The Sham–Schlüter equation and the response of the exchange potential of a two-electron ion

CONVENTIONS

Hartree atomic units are used: energies are in hartree and lengths in bohr. Nonrelativistic electrons at zero temperature move in an external potential v and repel each other by λ/|r − r′|, with λ = 1 the physical value. Spins are collinear. Green's functions, self-energies and exchange-correlation potentials refer to one spin channel. The density n is summed over both channels, and v_H(r) = λ∫n(r′)/|r − r′| dr′.

The ground state is taken to be nondegenerate at given numbers of up and down electrons. Its spin densities are assumed to be reproduced by a Kohn–Sham determinant in the local potential v_s = v + v_H + v_xc. The orbitals are real, with index i if occupied and a if empty, the continuum included. The interacting Green's function G and the Kohn–Sham function G_s are time-ordered with respect to one chemical potential lying in a gap of both. With η → 0⁺,

G_s(r,r′;ω) = ∑ᵢ φᵢ(r)φᵢ(r′)/(ω − εᵢ − iη) + ∑ₐ φₐ(r)φₐ(r′)/(ω − εₐ + iη).

The symbol ∫_ω stands for ∫dω exp(iωη)/(2πi), so the density of a channel is ∫_ω G(r,r;ω). Products of kernels are operator products in space, and Σ_xc is the self-energy without its Hartree part.

STATEMENT

Equality of the densities of G and G_s is equivalent to the Sham–Schlüter equation

∫_ω [G_s (Σ_xc − v_xc) G](r,r) = 0.  (1)

Replacing G by G_s, both as a factor and inside Σ_xc, gives the linearised form

∫χ_s(r,r′) v_xc(r′) dr′ = ∫_ω [G_s Σ_xc[G_s] G_s](r,r),  (2)

where χ_s(r,r′) = ∫_ω G_s(r,r′;ω)G_s(r′,r;ω) is the static Kohn–Sham response function of one channel. Equation (2) is the optimised effective potential equation: it makes the Klein functional stationary among the Green's functions of local potentials.

Let Σ_xc be the exchange self-energy, and let one orbital φ hold N = 2 electrons in a singlet, or N = 1 electron. In an occupied channel the solution of (2) that vanishes at infinity is

v_x(r) = −λ∫φ(r′)²/|r − r′| dr′ = −v_H(r)/N.  (3)

For the singlet this is v_x = −v_H/2.

QUESTION AND ANSWER

Take v = −Z/r + kr²/2 in the exchange-only approximation, with a fixed point nucleus. The reference is Li⁺, with Z = 3, λ = 1, k = 0 and N = 2. How do the exchange potential at the nucleus v_x(0), the exchange energy E_x and the orbital energy ε respond to each of these changes, made one at a time?

(a) The nuclear charge is raised to Z = 4.
(b) The repulsion is halved, to an assumed model value λ = 0.5.
(c) A harmonic trap of assumed strength k = 0.1 is added and treated to first order in k.
(d) One electron is removed, leaving Li²⁺.

The exchange well deepens in (a), (c) and (d), in the last case although half of the electrons are gone. In (b) it becomes shallower but keeps more than half of its depth. The magnitude of E_x grows in (a) and (c) and falls in (b) and (d). The level ε rises in (c) and falls in the other three cases. With the two-exponential orbital used below, v_x(0) starts at -2.687 hartree and changes by -1.000, +1.266, -0.0172 and -0.313 hartree, in that order.

PROOF OF THE EQUATIONS

Let G₀ be the Green's function of noninteracting electrons in v. Then G⁻¹ = G₀⁻¹ − v_H − Σ_xc and G_s⁻¹ = G₀⁻¹ − v_H − v_xc. The Hartree potentials are the same because the densities are. Subtracting the inverses and multiplying by G_s on the left and G on the right gives

G − G_s = G_s (Σ_xc − v_xc) G.

The operation ∫_ω turns the diagonal of the left side into the difference of the densities, which proves (1). After the replacement G → G_s, the term with the local potential is ∫χ_s v_xc dr′, which gives (2).

For the variational statement, let Tr comprise ∫_ω, the spatial trace and the spin sum. Let the self-energy derive from a functional Φ_xc through δΦ_xc = Tr(Σ_xc δG). With E₀ the noninteracting ground-state energy and E_H the Hartree energy, the Klein functional is

E_K[G] = E₀ + Tr ln(G₀⁻¹G) − Tr(G₀⁻¹G − 1) + E_H + Φ_xc[G].

Its variation is δE_K = Tr[(G⁻¹ − G₀⁻¹ + v_H + Σ_xc) δG]. Restrict G to the functions G_s of local potentials v_s at fixed occupations, and define v_xc = v_s − v − v_H with the density of G_s. The bracket becomes Σ_xc − v_xc, and δG_s = G_s δv_s G_s. Cyclic invariance of the trace gives, for each channel,

δE_K/δv_s(r) = ∫_ω [G_s (Σ_xc[G_s] − v_xc) G_s](r,r).

Setting this to zero is (2).

On the same set of functions the logarithmic term varies by the spin sum of the channel density integrated against δv_s, as does the sum of occupied orbital energies. The first two terms of E_K therefore equal that sum. The third term subtracts the expectation value of v_s − v, leaving

E_K[G_s] = T_s + ∫v n dr + E_H + Φ_xc[G_s],  (4)

with T_s the Kohn–Sham kinetic energy.

SOLUTION FOR ONE ORBITAL

Close the frequency contour in the upper half-plane. A product of two pole terms of G_s gives 1/(εᵢ − εₐ) if one orbital is occupied and the other empty, and zero if both are of the same kind. For a real, symmetric, frequency-independent kernel X it follows that

∫_ω [G_s X G_s](r,r) = 2∑ᵢ∑ₐ φᵢ(r)φₐ(r) ⟨a|X|i⟩/(εᵢ − εₐ).  (5)

With one occupied orbital in the channel, the exchange self-energy is Σ_x(r,r′) = −λφ(r)φ(r′)/|r − r′|. Equation (2) demands that (5) vanish for X = Σ_x − v_x. The ground orbital φ has no node and can be divided out. The φₐ are linearly independent, so every element ⟨a|X|φ⟩ is zero, and completeness makes Xφ a constant multiple of φ. Since

(Σ_x φ)(r) = −λφ(r)∫φ(r′)²/|r − r′| dr′,

v_x equals (3) up to a constant, which the condition at infinity removes. The second form in (3) follows from n = Nφ².

For a spherical orbital, the angular average replaces 1/|r − r′| by 1/max(r,r′). Thus v_x rises monotonically from its value at the nucleus to the tail −λ/r. Of the four changes, (b) alters this tail and the others leave it as it is.

Let ⟨…⟩ denote an average over φ², let t be the kinetic energy of the orbital, and define

h = t − Z⟨1/r⟩ + k⟨r²⟩/2,  J = ∬φ(r)²φ(r′)²/|r − r′| dr dr′.

Then E_H = N²λJ/2, and (3) and (4) give

v_x(0) = −λ⟨1/r⟩,  E_x = −NλJ/2,
ε = h + (N − 1)λJ,  E = Nh + N(N − 1)λJ/2,  (6)

where E is the total energy and E_x is the exchange part of Φ_xc.

PREDICTION BY REASONING

For N = 2, the Kohn–Sham equation with the potential (3) is the stationarity condition of E = 2h + λJ for normalised φ. The minimising orbital is assumed to be unique, spherical and smooth in the parameters over the range considered. Stationarity gives

∂E/∂Z = −2⟨1/r⟩,  ∂E/∂λ = J,  ∂E/∂k = ⟨r²⟩.  (7)

A minimum over functions linear in λ is concave in λ, so ∂J/∂λ ≤ 0. At k = 0, multiplying Z and λ by s and replacing φ(r) by s^(3/2)φ(sr) multiplies every term of E by s². Hence ⟨1/r⟩ and J of the minimiser are homogeneous of degree one in Z and λ. Euler's theorem and the equality of the mixed derivatives of E give, in turn,

Z ∂J/∂Z = J − λ ∂J/∂λ > 0,
∂⟨1/r⟩/∂λ = −(1/2) ∂J/∂Z < 0,
Z ∂⟨1/r⟩/∂Z = ⟨1/r⟩ − λ ∂⟨1/r⟩/∂λ > 0.  (8)

These inequalities need no trial orbital. To estimate sizes, take φ ∝ exp(−ζr), for which t = ζ²/2, ⟨1/r⟩ = ζ, ⟨r²⟩ = 3/ζ² and J = 5ζ/8. The energy is

E = ζ² − 2Zζ + 5λζ/8 + 3k/ζ².

At k = 0 its minimum gives

ζ = Z − 5λ/16,  v_x(0) = −λζ,  E_x = −5λζ/8,  ε = −ζ²/2 + 5λζ/16.  (9)

(a) Larger nuclear charge. By (8), both ⟨1/r⟩ and J grow, so v_x(0) and E_x become more negative. The estimate (9) gives Δv_x(0) = −λΔZ and ΔE_x = −5λΔZ/8, whatever the starting Z. It also gives ∂ε/∂Z = −(Z − 5λ/8), so the level falls for Z > 5λ/8.

(b) Weaker repulsion. With the orbital frozen, halving λ would halve v_x and E_x. By (8), however, ⟨1/r⟩ increases, so the well keeps more than half of its depth. In the estimate, v_x(0) and E_x both keep the fraction 0.529. The level falls, because ∂ε/∂λ = (5/8)(Z − 15λ/32) is positive throughout the change.

(c) Trap. The term 3k/ζ² favours a compact orbital. To first order in k, stationarity requires 2Δζ − 6k/ζ³ = 0, so Δζ = 3k/ζ³ is positive. Then

Δv_x(0) = −3λk/ζ³,  ΔE_x = −15λk/(8ζ³),  Δε = 3k/(2ζ²) + 15λk/(16ζ³).

The level rises although the exchange well deepens. The first term of Δε is the trap energy, and the second comes from the contraction: v_H + v_x = −v_x for the singlet, so a deeper exchange well means a higher net repulsion.

(d) One electron fewer. Now v_x = −v_H, the two potentials cancel, and φ is the hydrogenic orbital with ζ = Z. Without any restriction on the orbital,

v_x(0) = −λZ,  E_x = −5λZ/16,  ε = −Z²/2.  (10)

By (3), v_x is generated by one unit of charge for either N, so the removal acts on it through the shape of φ. The new orbital is that of the two-electron ion at λ = 0, which by (8) has the larger ⟨1/r⟩. The well therefore deepens, by 5λ²/16 in the estimate. The exchange energy loses its factor N = 2, and the estimate is ΔE_x = (5λ/16)(Z − 5λ/8), which is positive. The level falls, because for two electrons h ≥ −Z²/2 and λJ > 0.

CALCULATION

To let the shape of the orbital respond as well as its scale, take

φ ∝ exp(−ζr) + b exp(−2ζr),  ζ > 0,  0 ≤ b ≤ 1.

Each such orbital is nodeless and is the ground state of the local potential ∇²φ/(2φ) + constant. Minimising E over ζ and b thus minimises (4) over a subset of local potentials. The two-electron values below are those of this family, evaluated from (6).

The square of the orbital is proportional to ∑ w_p exp(−pζr), with p = 2, 3, 4 and weights w₂ = 1, w₃ = 2b, w₄ = b². The radial integrals give ⟨1/r⟩ = Aζ, ⟨r²⟩ = B/ζ², J = Cζ and t = Dζ², where

S = 2∑ w_p/p³,
A = (1/S)∑ w_p/p²,
B = (24/S)∑ w_p/p⁵,
C = (2/S²)∑∑ w_p w_q (p² + 3pq + q²)/[p²q²(p + q)³],
D = (1/8 + 4b/27 + b²/16)/S,

and q runs over the same values as p. The energy is

E = 2Dζ² − (2ZA − λC)ζ + kB/ζ².

At k = 0 the best scale is ζ = (2ZA − λC)/(4D), which leaves E = −(2ZA − λC)²/(8D) to be minimised over b. For Li⁺ the minimum lies at b = 0.296 and ζ = 2.481. Its energy is -7.2364 hartree, below the single-exponential value of -7.2227 hartree. The reference values are v_x(0) = -2.687, E_x = -1.652 and ε = -2.792 hartree.

Changes (a) and (b) repeat the minimisation with the new parameter, and (d) uses (10). For (c), let M be the matrix of second derivatives of E with respect to ζ and b at the reference minimum. Linearising the two stationarity conditions gives

(Δζ, Δb) = −k M⁻¹ ∇(B/ζ²),

with the gradient taken in ζ and b. The shifts of Aζ and Cζ follow by the chain rule. Equations (6) and (7) then give Δε = (k⟨r²⟩ + λΔJ)/2.

The table lists the changes in hartree, each as the calculated value followed by the single-exponential estimate in brackets.

Change | Δv_x(0) | ΔE_x | Δε
(a) larger Z | -1.000 (-1.000) | -0.626 (-0.625) | -2.875 (-2.875)
(b) halved λ | +1.266 (+1.266) | +0.770 (+0.791) | -0.812 (-0.828)
(c) trap | -0.0172 (-0.0155) | -0.0141 (-0.0097) | +0.0293 (+0.0256)
(d) N = 1 | -0.313 (-0.312) | +0.714 (+0.742) | -1.708 (-1.729)

All twelve signs are as predicted. For (a), (b) and (d) the estimates lie within 5 per cent of the calculated changes. In (b) the well keeps the fraction 0.529 of its depth.

The plot below shows the whole potential (3) at k = 0, for the reference (Z = 3, λ = 1, N = 2) and for changes (a) and (b) with the two-exponential orbital, and for (d) with the hydrogenic one. Raising Z to 4 or removing an electron deepens the well near the nucleus, but both curves join the reference on the same tail −λ/r. Lowering λ to 0.5 makes the well shallower at every r and halves the tail.

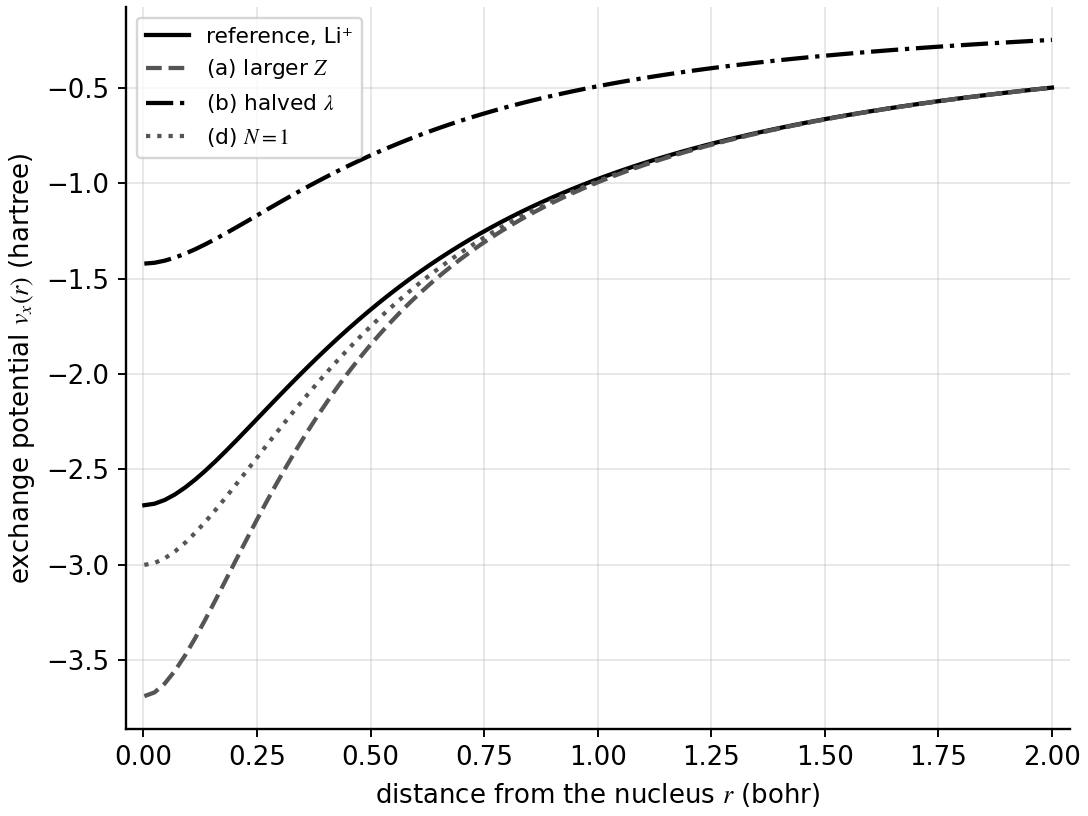

In the trap the calculated change of E_x is 1.46 times the estimate. The trap alters the shape of the orbital, with Δb = −0.049. Holding b at its reference value would give ΔE_x = -0.0101 hartree, so most of the excess over the estimate comes from the change of shape.

Finally, (7) ties the response to the trap to the response to the nuclear charge. Equality of the mixed derivatives in Z and k gives ∂⟨1/r⟩/∂k = −(1/2) ∂⟨r²⟩/∂Z, and hence

Δv_x(0) = (λk/2) ∂⟨r²⟩/∂Z.

The trap-free minima near Z = 3 give ∂⟨r²⟩/∂Z = -0.343 bohr². The resulting Δv_x(0) = -0.0172 hartree reproduces entry (c), so the shrinking of the free ion with nuclear charge determines how far a weak trap deepens its exchange well.